# Can a single electronic transition give a circular dichroism band with both signs?

I am modelling the $n\to\pi^*$ band of a chiral bicyclic ketone as one electronic transition. One transition has one rotational strength, so I expected the circular dichroism (CD) to be a scaled copy of the absorption band. How can it be bisignate? And if the transition moments depend on the nuclear coordinates, what does the whole band add up to, and does that sum depend on temperature?

## Answer

The CD is a scaled copy of the absorption when the transition moments are independent of the nuclear coordinates (the Condon limit). When they vary linearly (the Herzberg–Teller limit), the vibronic lines can differ in sign, and the band sum acquires a temperature-dependent term from each mode.

### Premises and conventions

1. The sample is isotropic and contains one enantiomer in one conformation. The ground state G and excited state E are nondegenerate singlets.
2. Vibronic states are Born–Oppenheimer products $\phi_G\chi_u$ and $\phi_E\chi_v$ of real functions. Below, $|u\rangle$ is a vibrational state of G and $|v\rangle$ one of E. The $|v\rangle$ form a complete set.
3. The ground surface is harmonic, with mass-weighted normal coordinates $Q_k$ measured from its minimum and angular frequencies $\omega_k$. Its levels have Boltzmann populations $p_u$ at temperature $T$.
4. Absorption is taken in the electric-dipole approximation, and CD from electric–magnetic dipole interference. The operators $\hat{\boldsymbol\mu}$ and $\hat{\mathbf m}$ are those of the electrons, about an origin fixed in the molecule. Units are SI.
5. All lines share one non-negative profile $L$ of unit area.

Integration over the electrons defines the transition moments

$$\boldsymbol\mu(Q)=\langle\phi_G|\hat{\boldsymbol\mu}|\phi_E\rangle,\qquad \mathbf m(Q)=\langle\phi_E|\hat{\mathbf m}|\phi_G\rangle=i\,\mathbf M(Q).$$

The operator $\hat{\boldsymbol\mu}$ is real, while $\hat{\mathbf m}$, being proportional to the orbital angular momentum, is $i$ times a real operator. With real wavefunctions, $\boldsymbol\mu$ and $\mathbf M$ are therefore real vectors. Rosenfeld's rotational strength and the dipole strength of the line $u\to v$ are

$$R_{uv}=\operatorname{Im}\big[\langle u|\boldsymbol\mu|v\rangle\cdot\langle v|\mathbf m|u\rangle\big]=\langle u|\boldsymbol\mu|v\rangle\cdot\langle v|\mathbf M|u\rangle,\qquad D_{uv}=\big|\langle u|\boldsymbol\mu|v\rangle\big|^2. \tag{1}$$

Let $\Delta\varepsilon=\varepsilon_L-\varepsilon_R$ be the difference between the absorption coefficients for left and right circular polarisation, and $\varepsilon$ their mean. For an isotropic sample Rosenfeld's theory gives

$$\varepsilon=K\omega\sum_{u,v}p_uD_{uv}L(\omega-\omega_{uv}),\qquad \Delta\varepsilon=\frac{4K\omega}{c}\sum_{u,v}p_uR_{uv}L(\omega-\omega_{uv}), \tag{2}$$

where $\omega_{uv}$ is the line frequency and $K$ is a positive constant common to both. The dissymmetry factor is $g=\Delta\varepsilon/\varepsilon$.

### 1. The Condon limit

Take constant moments $\boldsymbol\mu_0$ and $\mathbf m_0=i\mathbf M_0$. They come out of the vibrational integrals in (1), leaving the same Franck–Condon factor in both strengths:

$$R_{uv}=R_{\rm el}\,|\langle u|v\rangle|^2,\qquad D_{uv}=D_{\rm el}\,|\langle u|v\rangle|^2,$$

with $R_{\rm el}=\operatorname{Im}(\boldsymbol\mu_0\cdot\mathbf m_0)$ and $D_{\rm el}=|\boldsymbol\mu_0|^2$, taken as nonzero. Both spectra in (2) are then proportional to the same non-negative function, which cancels in the ratio:

$$g(\omega)=g_{\rm el}=\frac{4R_{\rm el}}{cD_{\rm el}}. \tag{3}$$

So $g$ is constant across the band and independent of temperature, and the CD has the sign of $R_{\rm el}$ throughout. Under premises 1–5, a bisignate band requires moments that depend on $Q$.

### 2. The band sum with linear moments

Because $L$ has unit area, (2) gives

$$R_{\rm band}\equiv\sum_{u,v}p_uR_{uv}=\frac{c}{4K}\int\frac{\Delta\varepsilon}{\omega}\,d\omega .$$

Insert (1) and use completeness, $\sum_v|v\rangle\langle v|=1$:

$$R_{\rm band}=\sum_up_u\langle u|\,\boldsymbol\mu(Q)\cdot\mathbf M(Q)\,|u\rangle\equiv\langle\boldsymbol\mu\cdot\mathbf M\rangle_T. \tag{4}$$

The excited surface has dropped out. At given moments, its displacement, frequency changes and mode mixing redistribute rotational strength without changing the sum.

Now assume that the moments are linear:

$$\boldsymbol\mu=\boldsymbol\mu_0+\sum_k\boldsymbol\mu'_kQ_k,\qquad \mathbf m=\mathbf m_0+\sum_k\mathbf m'_kQ_k,\qquad \mathbf m'_k=i\mathbf M'_k .$$

In terms of the ground-state ladder operators, $Q_k=\ell_kx_k$ with $x_k=a_k+a_k^\dagger$ and $\ell_k=\sqrt{\hbar/2\omega_k}$. Define $\boldsymbol\mu_k=\ell_k\boldsymbol\mu'_k$ and $\mathbf M_k=\ell_k\mathbf M'_k$, the changes of the moments over one zero-point amplitude. Then

$$\boldsymbol\mu\cdot\mathbf M=R_{\rm el}+\sum_kX_kx_k+\sum_{k,l}\boldsymbol\mu_k\cdot\mathbf M_l\,x_kx_l,\qquad X_k=\boldsymbol\mu_0\cdot\mathbf M_k+\boldsymbol\mu_k\cdot\mathbf M_0 .$$

The operator $x_k$ changes the quantum number $u_k$ by one, so the linear terms and the terms with $k\ne l$ have no diagonal elements. For $k=l$,

$$\langle u|x_k^2|u\rangle=\langle u|a_ka_k^\dagger+a_k^\dagger a_k|u\rangle=2u_k+1 .$$

With $z_k=\hbar\omega_k/k_BT$, the geometric series gives the mean occupation

$$\bar n_k=(1-e^{-z_k})\sum_{n=0}^\infty n\,e^{-nz_k}=\frac1{e^{z_k}-1},$$

and hence $\langle x_k^2\rangle_T=2\bar n_k+1=\coth(z_k/2)$. Substitution in (4) yields

$$\boxed{R_{\rm band}=\operatorname{Im}(\boldsymbol\mu_0\cdot\mathbf m_0)+\sum_k\operatorname{Im}(\boldsymbol\mu'_k\cdot\mathbf m'_k)\,\frac{\hbar}{2\omega_k}\coth\frac{\hbar\omega_k}{2k_BT}} \tag{5}$$

The coefficient of each coth is $R_k\equiv\boldsymbol\mu_k\cdot\mathbf M_k$. Replacing $\mathbf M$ by $\boldsymbol\mu$ in the same steps gives the absorption sum

$$D_{\rm band}=D_{\rm el}+\sum_kD_k\coth(z_k/2),\qquad D_k=|\boldsymbol\mu_k|^2 .$$

Each $D_k$ is a square, whereas $R_k$ is a scalar product of two different vectors and can have either sign.

Linearity is a premise of (5). If the moments also have second derivatives, (4) adds $\tfrac12(\boldsymbol\mu''_{kk}\cdot\mathbf M_0+\boldsymbol\mu_0\cdot\mathbf M''_{kk})\,\ell_k^2\coth(z_k/2)$ for each mode, which is of the same order in $\ell_k$ as the term in $R_k$.

### 3. False origins

To locate the extra strength in the spectrum, let the moments depend on a single promoting mode $p$. Assume that it separates from the other modes and has the same potential in G and E. Its matrix elements are

$$\langle v_p|\boldsymbol\mu|u_p\rangle=\boldsymbol\mu_0\,\delta_{v_p,u_p}+\boldsymbol\mu_p\left(\sqrt{u_p+1}\,\delta_{v_p,u_p+1}+\sqrt{u_p}\,\delta_{v_p,u_p-1}\right),$$

and likewise for $\mathbf M$. The three terms reach different final states, so they do not interfere in (1). Thermal averaging replaces $u_p$ by $\bar n_p$ and leaves three copies of the Franck–Condon pattern of the other modes:

| Change of $u_p$ | Frequency shift | Total rotational strength | $g$ of each line |
|---|---|---|---|
| $0$ | $0$ | $R_{\rm el}$ | $g_{\rm el}$ |
| $+1$ | $+\omega_p$ | $(\bar n_p+1)R_p$ | $g_p$ |
| $-1$ | $-\omega_p$ | $\bar n_pR_p$ | $g_p$ |

Here $g_p=4R_p/(cD_p)$. The three strengths add to $R_{\rm el}+(2\bar n_p+1)R_p$, in agreement with (5).

The second copy starts from a *false origin*, one quantum of $p$ above the true origin, and the third is its hot-band partner. The premises place no constraint on the relative sign of $\boldsymbol\mu_0\cdot\mathbf M_0$ and $\boldsymbol\mu_p\cdot\mathbf M_p$. If $R_pR_{\rm el}<0$, the false origin and its whole progression have the sign opposite to that of the true origin.

### 4. A displaced mode

Consider instead a separable mode $s$ at $T=0$, with the same frequency in both states and its excited-state minimum at $x_s=2\lambda\neq0$. The Huang–Rhys factor is $S=\lambda^2$, and the excited-state lowering operator is $b=a-\lambda$.

The initial state obeys $a|0\rangle=0$, so $b|0\rangle=-\lambda|0\rangle$. Projection on $\langle v|$ gives $\sqrt{v+1}\,\langle v+1|0\rangle=-\lambda\langle v|0\rangle$, and normalisation then fixes

$$\langle v|0\rangle=e^{-S/2}\frac{(-\lambda)^v}{\sqrt{v!}},\qquad F_v=|\langle v|0\rangle|^2=e^{-S}\frac{S^v}{v!}. \tag{6}$$

Since $x_s|0\rangle=a^\dagger|0\rangle=(b^\dagger+\lambda)|0\rangle$,

$$\langle v|x_s|0\rangle=\sqrt v\,\langle v-1|0\rangle+\lambda\langle v|0\rangle=t_v\langle v|0\rangle,\qquad t_v=\frac{S-v}{\lambda}.$$

For moments linear in $x_s$ and independent of the other coordinates, (1) becomes

$$R_{0v}=F_v\left(R_{\rm el}+X_st_v+R_st_v^2\right). \tag{7}$$

The Poisson distribution (6) has mean and variance $S$, so $\sum_vF_vt_v=0$ and $\sum_vF_vt_v^2=1$. The lines add to $R_{\rm el}+R_s$, which is (5) at $T=0$.

The interference term $X_s$ cancels in the sum but affects individual lines. For $R_s=0$ and $X_s\ne0$, (7) reads $R_{0v}=F_vX_s(v^*-v)/\lambda$, with $v^*=S+\lambda R_{\rm el}/X_s$. If $v^*>0$, the progression changes sign at $v^*$ while the band sum keeps its Condon value. This is a second route to a bisignate band.

### 5. Numerical illustration

Take a two-mode model of the ketone's $n\to\pi^*$ band. All its parameters are assumed, and the results belong to the model.

- A carbonyl stretch $s$ has wavenumber $\tilde\nu_s$ = 1200 cm⁻¹ and $S$ = 2. The moments do not depend on it.
- An undisplaced skeletal mode $p$ has wavenumber $\tilde\nu_p$ = 800 cm⁻¹.
- With $z$ along the C=O bond, $\boldsymbol\mu_0$ = (0, 0.1, 0.02) D and $\mathbf M_0$ = (0, 0, 1) $\mu_B$.
- The promoting mode has $\boldsymbol\mu_p$ = (0.09, 0, 0) D and $\mathbf M_p$ = (−0.2, 0, 0) $\mu_B$.

In units of millidebye times Bohr magneton (mD $\mu_B$), the scalar products are $R_{\rm el}$ = 20 and $R_p$ = −18. The dissymmetry factors are $g_{\rm el}$ = 0.0713 and $g_p$ = −0.0824.

At $T=0$, sections 3 and 4 give two progressions, with strengths $F_vR_{\rm el}$ and $F_vR_p$. Their first members follow, with positions measured from the true origin and strengths in mD $\mu_B$.

| $v$ | $v\tilde\nu_s$ (cm⁻¹) | $F_vR_{\rm el}$ | $v\tilde\nu_s+\tilde\nu_p$ (cm⁻¹) | $F_vR_p$ |
|---|---|---|---|---|
| 0 | 0 | 2.71 | 800 | -2.44 |
| 1 | 1200 | 5.41 | 2000 | -4.87 |
| 2 | 2400 | 5.41 | 3200 | -4.87 |
| 3 | 3600 | 3.61 | 4400 | -3.25 |
| 4 | 4800 | 1.80 | 5600 | -1.62 |

Let $L$ be a Gaussian with an assumed standard deviation of 700 cm⁻¹. As a function of the offset $\tilde\nu$ from the true origin, (2) becomes

$$\frac{\Delta\varepsilon}{\omega}\propto\sum_vF_v\left[R_{\rm el}\,L(\tilde\nu-v\tilde\nu_s)+R_p\,L(\tilde\nu-v\tilde\nu_s-\tilde\nu_p)\right].$$

This envelope is bisignate. It has a positive maximum at 766 cm⁻¹, crosses zero at 2771 cm⁻¹ and has a negative minimum at 4500 cm⁻¹. The depth of the minimum is 0.43 times the height of the maximum.

The CD divided by frequency, $\Delta\varepsilon/\omega$, is plotted against $\tilde\nu$ in units of this maximum, together with the contributions of the two progressions, for $T=0$, $S$ = 2 and a Gaussian standard deviation of 700 cm⁻¹. Each progression keeps one sign, and the negative one is a slightly weaker, inverted copy of the positive one, shifted up by $\tilde\nu_p$ = 800 cm⁻¹. They largely cancel, leaving a positive lobe on the low-frequency side and a negative lobe on the high-frequency side.

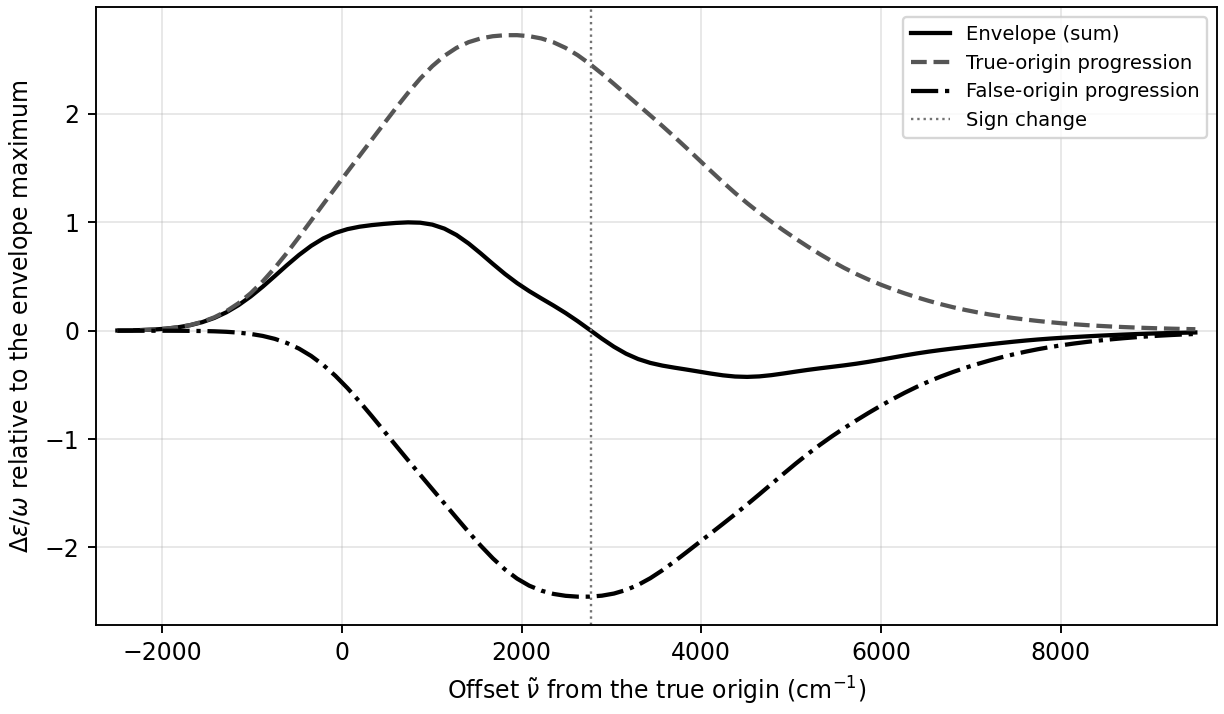

By (5), the band sum is 2 mD $\mu_B$ at $T=0$. At 300 K, where $\bar n_p$ = 0.0220, it is 1.21 mD $\mu_B$. Because $0<-R_p<R_{\rm el}$ and the coth factor grows monotonically from 1 without bound, the sum passes through zero at

$$T^*=\frac{hc\tilde\nu_p}{2k_B\operatorname{artanh}(-R_p/R_{\rm el})},$$

which is 391 K for this model. Above $T^*$ the band sum is negative, although the electronic rotational strength at the equilibrium geometry is positive.